# Hall coefficient of a half-perforated metal film

## Problem

A model metal film for a wiring layer has these assumed parameters: thickness $t$ = 50 nm, electron density $n$ = 5 × 10²² cm⁻³ and sheet resistance $1/a_1$ = 1 Ω. Holes take half of its area. A residue in them has the assumed sheet conductance $a_2=\eta a_1$, with $\eta$ = 10⁻⁴, and no Hall conductance.

The pattern is random. Its statistics are unchanged by a 90° rotation and by exchange of metal and holes.

Given: field $B$ = 1 T along $+z$, current $I$ = 10 mA along $x$, no net current along $y$.

Find, to first order in $B$, the sheet resistance, the sheet Hall coefficient and the Hall voltage. Then let $\eta\to0$.

## Solution

**Convention.** $J$ is current per width, and in phase $k$

$$J_x=a_kE_x+b_kE_y,\qquad J_y=-b_kE_x+a_kE_y .$$

With $J=J_x+iJ_y$, $E=E_x+iE_y$ and $w_k=b_k+ia_k$, this is $iJ=w_kE$. The area averages obey the same law with $w_e=b_e+ia_e$.

**Dual fields.** Steady state: $\nabla\cdot J=0$, $\nabla\times E=0$. Multiplication by $i$ rotates a field by 90°, so $iJ$ is curl-free and $iE$ divergence-free. For real constants $\alpha,\beta$ the fields

$$E'=iJ-\alpha E,\qquad J'=\alpha J+i\beta E$$

therefore describe another steady film, with

$$w'=\frac{\alpha w-\beta}{w-\alpha}.$$

The averages transform in the same way.

**Exchange.** Demand $w_1'=w_2$, which also gives $w_2'=w_1$:

$$w_1w_2-\alpha(w_1+w_2)+\beta=0 .$$

Imaginary and real parts:

$$\alpha=\frac{a_1b_2+a_2b_1}{a_1+a_2},\qquad \beta=\alpha(b_1+b_2)-b_1b_2+a_1a_2 .$$

The primed film is the original with its phases exchanged, so $w_e'=w_e$, or $w_e^2-2\alpha w_e+\beta=0$. The root with $a_e>0$ is

$$b_e=\alpha,\qquad a_e=\sqrt{a_1a_2}\left[1+\left(\frac{b_1-b_2}{a_1+a_2}\right)^2\right]^{1/2}.$$

**Hall coefficient.** For $J_y=0$, inversion gives $R=E_y/(J_xB)=b/[(a^2+b^2)B]$. With $b_2=0$,

$$R_e=\frac{b_1}{[a_1(a_1+a_2)+b_1^2]\,B}.$$

By Onsager symmetry $a_k$ is even and $b_k$ odd in $B$. To first order in $B$, then,

$$\frac{R_e}{R_1}=\frac{1}{1+\eta},\qquad \frac1{a_e}=\frac{1}{a_1\sqrt{\eta}} .$$

**Numbers.**

- Sheet density: $n_s=nt$ = (5 × 10²² cm⁻³)(50 nm) = 2.50 × 10¹⁷ cm⁻².
- Solid film, one carrier type: $R_1=-1/(n_se)$ = −0.0024966 Ω/T.
- Field strength: $|b_1|/a_1=|R_1|Ba_1$ = 0.00250, so its square, 6.23 × 10⁻⁶, is dropped.
- Perforated film: $R_e=R_1/(1+\eta)$ = −0.0024964 Ω/T.
- Sheet resistance: (1 Ω)$/\sqrt{\eta}$ = 100 Ω.
- Hall voltage across width $W$: $V_H=\langle E_y\rangle W=R_eBI$ = (−0.00250 Ω/T)(1 T)(10 mA) = −0.0250 mV.

**Insulating holes.** As $\eta\to0$, $1/a_e\to\infty$ but $R_e\to R_1$: the holes leave the Hall coefficient unchanged.

The Hall coefficient levels off at its solid-film value as $\eta$ falls. It is plotted with the sheet resistance, each relative to the solid film and to first order in $B$, for holes that take half of the area. Over the same range the sheet resistance keeps rising as $1/\sqrt{\eta}$, a straight line on the logarithmic axes.

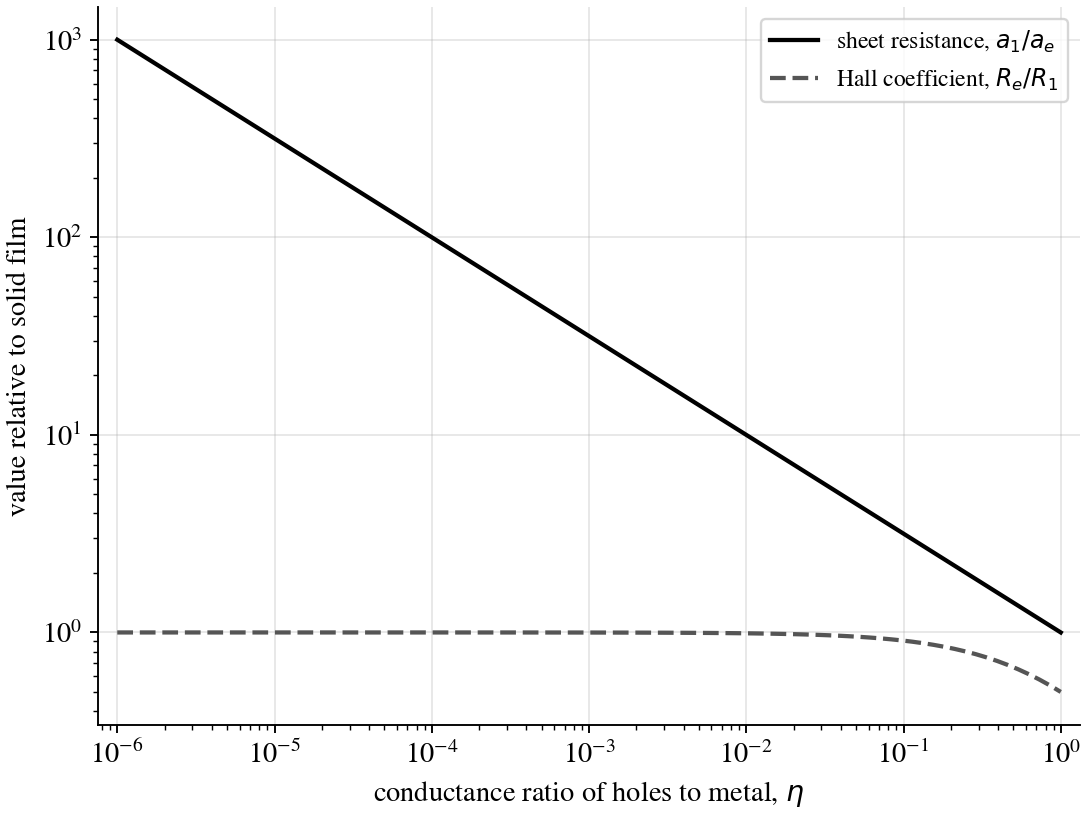

**Consequence.** The density read from the Hall effect is $1/(e|R_e|)=n_s(1+\eta)$, which tends to the density $n_s$ inside the metal, not to the metal's area average $n_s/2$.